BEST BUS COUPLING FOR EXTRACTED PHOTON PAIRS
Solution key

QUESTION

A silicon microdisk is coupled to one bus waveguide. A weak continuous pump enters through the bus and creates signal and idler photons by spontaneous four-wave mixing. The pump power in the bus is fixed, while the gap between bus and disk sets the coupling rate κₑ. Find the coupling that maximises the rate of pairs with both photons in the bus.

(a) Find the number of pump photons in the disk. [3 marks]
(b) Find the rate at which pairs are generated in the disk. [5 marks]
(c) Find the rate at which complete pairs reach the bus. [4 marks]
(d) Find the best coupling and the escape efficiency there. [4 marks]
(e) Show how the best coupling is identified from the pump transmission and the linewidth. [3 marks]
(f) Evaluate the result for an intrinsic quality factor of 5 × 10⁵. [6 marks]

PREMISES AND CONVENTIONS

1. Pump, signal and idler each occupy one travelling-wave mode of the disk. There is no backscattering into the opposite direction.

2. All rates κ are energy decay rates in angular units, so a field amplitude decays at κ/2. The three modes share the intrinsic rate κ₀ and the bus coupling rate κₑ. The total rate, equal to the full linewidth at half maximum in angular frequency, is κ = κ₀ + κₑ.

3. Loss is linear, and κ₀ does not change with the gap.

4. The pump is on resonance. The resonance frequencies, taken with the pump on, satisfy 2ωₚ = ωₛ + ωᵢ. For each gap the tuning is adjusted to maintain both conditions.

5. The pump is a classical amplitude A, with |A|² the number of pump photons in the disk. Pair generation does not deplete it.

6. Signal and idler inputs are in vacuum, and their loss is Markovian. In the frame rotating at ωₛ and ωᵢ, the pair Hamiltonian is

H = ħ(ε aₛ†aᵢ† + ε* aₛaᵢ), with ε = gA².

The nonlinear coupling rate g does not depend on κₑ. The phase of the pump is chosen to make ε real and positive.

7. The pump is weak: ε ≪ κ. Rates are calculated to leading order in ε/κ.

(a) PUMP PHOTONS IN THE DISK

Let s be the incoming pump amplitude in the bus, normalised so that |s|² is the photon flux:

|s|² = F = P/(ħωₚ).

The coupled-mode equations are

dA/dt = −(κ/2)A + √κₑ s,
s_out = s − √κₑ A.

Their coefficients conserve photons. The first equation gives

d|A|²/dt = −κ|A|² + 2√κₑ Re(A*s).

The second gives

|s|² − |s_out|² = 2√κₑ Re(A*s) − κₑ|A|².

Subtracting the two relations leaves

d|A|²/dt = |s|² − |s_out|² − κ₀|A|².

The stored number therefore changes by the net flux from the bus minus the intrinsic loss.

In the steady state dA/dt = 0, so A = 2√κₑ s/κ. The number of pump photons is

N = |A|² = 4κₑF/κ².   (1)

Since ε = gA² and ε is real and positive,

ε = gN = 4gFκₑ/κ².   (2)

(b) PAIR GENERATION RATE

Between photon losses, the quantum-jump form of the Markovian master equation evolves the state with the effective Hamiltonian

H_eff = H − iħ(κ/2)(aₛ†aₛ + aᵢ†aᵢ).

To first order in ε, a state that starts in vacuum is

|ψ⟩ = |0,0⟩ + C|1,1⟩.

The entries give the signal and idler photon numbers. The vacuum amplitude changes at order ε², and the state |2,2⟩ also enters at order ε².

Projection of the Schrödinger equation on |1,1⟩ gives

dC/dt = −iε − κC.

The decay coefficient is κ because two photons each contribute κ/2. With C(0) = 0,

C(t) = −i(ε/κ)(1 − e^(−κt)).

After the transient, |C|² = ε²/κ².

A pair is counted when its first photon leaves the mode. Either photon can leave first, each at rate κ, so the pair generation rate is

G = 2κ|C|² = 2ε²/κ.   (3)

Check by moment equations. Define the mean photon number n = ⟨aₛ†aₛ⟩ = ⟨aᵢ†aᵢ⟩ and write ⟨aₛaᵢ⟩ = −iμ. The commutator

[aₛaᵢ, aₛ†aᵢ†] = 1 + aₛ†aₛ + aᵢ†aᵢ

leads to the closed equations

dn/dt = −κn + 2εμ,
dμ/dt = −κμ + ε(1 + 2n).

In the steady state the second equation gives μ = ε(1 + 2n)/κ. Substitution in the first gives

n = 2ε²/(κ² − 4ε²), for ε < κ/2.   (4)

Signal photons leave the mode at the rate κn. To leading order this is 2ε²/κ, in agreement with (3). Equation (4) also gives the fractional excess of κn over the leading-order rate:

4ε²/(κ² − 4ε²).   (5)

(c) RATE OF COMPLETE PAIRS IN THE BUS

Suppose the signal photon leaves first. It enters the bus at the rate κₑ|C|². The state left behind is |0,1⟩ after normalisation, so one idler photon remains.

The idler photon survives for a further time τ with probability e^(−κτ). Its probability density for entering the bus at τ is κₑe^(−κτ). Integration gives its escape efficiency:

η = ∫₀^∞ κₑe^(−κτ) dτ = κₑ/κ.   (6)

The same argument holds when the idler leaves first. With τ now the signed delay between the two photons, the rate of complete pairs per unit delay is

D(τ) = κₑ²(ε²/κ²)e^(−κ|τ|).

Integration over both signs of τ gives

R = 2ε²κₑ²/κ³ = Gη².   (7)

The factor η² expresses the requirement that both photons escape to the bus. Each η contains the total rate κ in its denominator.

Inserting (2) into (7) gives

R = (2κₑ²/κ³)(16g²F²κₑ²/κ⁴),

and therefore

R = 32g²F² κₑ⁴/(κₑ + κ₀)⁷.   (8)

The powers can be traced separately. The squared pump number contributes κₑ²/κ⁴, the pair linewidth contributes 1/κ, and the escape of two photons contributes κₑ²/κ². Their product is κₑ⁴/κ⁷.

(d) BEST COUPLING

Set x = κₑ/κ₀. Equation (8) becomes

R = (32g²F²/κ₀³) f(x), with f(x) = x⁴/(1 + x)⁷.   (9)

At fixed pump power and frequency, F is fixed. The factor before f(x) is then independent of the gap. Differentiation gives

f′(x) = [4x³(1 + x) − 7x⁴]/(1 + x)⁸
      = x³(4 − 3x)/(1 + x)⁸.

For x > 0, the derivative is positive below x = 4/3 and negative above it. The global maximum therefore lies at

κₑ = (4/3)κ₀.   (10)

The total rate there is κ = (7/3)κ₀, and the escape efficiency per photon is

η = 4/7, or 57.1 percent.

Both photons of a generated pair reach the bus with probability

η² = 16/49, or 32.7 percent.

The maximum pair rate follows from f(4/3) = 4⁴·3³/7⁷:

R_max = 32(4⁴·3³/7⁷) g²F²/κ₀³.   (11)

The quantity being maximised determines the best coupling. For a function xᵖ/(1 + x)^q with q > p > 0, setting the logarithmic derivative to zero gives

p/x = q/(1 + x), hence x = p/(q − p).

This gives three different optima:

• Pairs generated in the disk: G ∝ κₑ²/κ⁵, with the maximum at κₑ = (2/3)κ₀.
• Signal photons in the bus, with or without their partners: Gη ∝ κₑ³/κ⁶, with the maximum at κₑ = κ₀.
• Complete pairs in the bus: Gη² ∝ κₑ⁴/κ⁷, with the maximum at κₑ = (4/3)κ₀.

Each additional photon that must escape moves the optimum towards stronger coupling.

The peak shifts to the right from G to Gη to Gη² when the three rates are plotted against κₑ/κ₀, each divided by its own maximum, with F, g and κ₀ held fixed. At couplings above all three optima, the rate of complete pairs stays closest to its maximum.

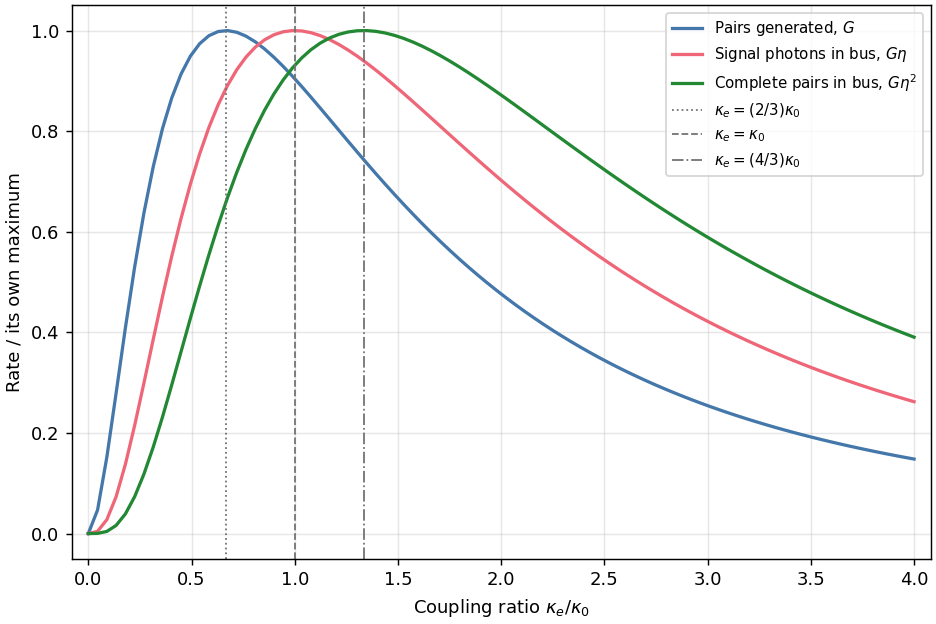

(e) IDENTIFYING THE BEST COUPLING

The steady pump amplitude from part (a) gives

s_out/s = 1 − 2κₑ/κ = (κ₀ − κₑ)/(κ₀ + κₑ).

The transmitted fraction of the pump power on resonance is

T = [(1 − x)/(1 + x)]².   (12)

At x = 4/3 this gives T = 1/49, or 2.04 percent.

Replacing x by 1/x leaves T unchanged, so x = 3/4 gives the same transmission. The linewidth separates the two cases. It is (7/3)κ₀ at x = 4/3 and (7/4)κ₀ at x = 3/4. A transmission of 1/49 together with a linewidth of (7/3)κ₀ identifies the optimum.

The distinction affects the pair rate. At x = 3/4, equation (9) gives 75.0 percent of R_max.

(f) NUMERICAL ILLUSTRATION

The model silicon microdisk has an intrinsic quality factor Q₀ = 5 × 10⁵ at a pump wavelength of 1550 nm. The pump power in the bus is 0.01 mW. The nonlinear coupling rate is assumed to be g = 2000 s⁻¹. The absolute pair rates below depend on this assumption and belong to the model.

Step 1: intrinsic rate. With ωₚ = 2πc/λ,

κ₀ = ωₚ/Q₀ = 2.43 × 10⁹ s⁻¹.

The corresponding intrinsic linewidth is κ₀/(2π) = 387 MHz.

Step 2: best coupling. Equation (10) gives

κₑ = 3.24 × 10⁹ s⁻¹,
κ = 5.67 × 10⁹ s⁻¹.

The coupling quality factor is ωₚ/κₑ = (3/4)Q₀ = 3.75 × 10⁵. The loaded quality factor is ωₚ/κ = (3/7)Q₀ = 2.14 × 10⁵. The loaded linewidth is κ/(2π) = 903 MHz.

Step 3: pump. The incoming photon flux is

F = P/(ħωₚ) = 7.80 × 10¹³ s⁻¹.

Equation (1) gives N = 3.14 × 10⁴ pump photons in the disk. Equation (2) gives ε = 6.29 × 10⁷ s⁻¹.

Step 4: pair rates. Equation (3) gives a generation rate of

G = 1.40 × 10⁶ s⁻¹.

Multiplication by η² = 16/49 gives the rate of complete pairs in the bus:

R_max = 4.56 × 10⁵ s⁻¹.

Equation (11) gives the same value directly.

Step 5: comparison at the same pump power. Equation (8) gives the following rates of complete pairs:

• κₑ = (2/3)κ₀: R = 3.00 × 10⁵ s⁻¹, with η = 40.0 percent.
• κₑ = κ₀: R = 4.24 × 10⁵ s⁻¹, with η = 50.0 percent.
• κₑ = (4/3)κ₀: R = 4.56 × 10⁵ s⁻¹, with η = 57.1 percent.
• κₑ = 4κ₀: R = 1.78 × 10⁵ s⁻¹, with η = 80.0 percent.

The last case has the highest escape efficiency of the four, but its pair rate is 39.0 percent of the maximum. The stronger coupling lowers the stored pump number and broadens the pair resonances; together these effects outweigh the gain in escape.

Step 6: check of the weak-pump premise. Equation (2) gives

ε/κ = (4gF/κ₀²) x/(1 + x)³.

The derivative of x/(1 + x)³ is (1 − 2x)/(1 + x)⁴, so its maximum is 4/27 at x = 1/2. For every coupling considered,

ε/κ ≤ 16gF/(27κ₀²) = 0.0157.

Equation (5) increases with ε/κ. Its value at this bound is 0.098 percent, which limits the fractional excess over the leading-order generation rate throughout the comparison.

FINAL ANSWER

At fixed weak pump power, the rate of complete pairs in the bus is proportional to κₑ⁴/(κₑ + κ₀)⁷. It is greatest at κₑ = (4/3)κ₀, where each photon escapes to the bus with probability 4/7. For the model microdisk, this coupling corresponds to a loaded quality factor of 2.14 × 10⁵ and delivers 4.56 × 10⁵ complete pairs per second.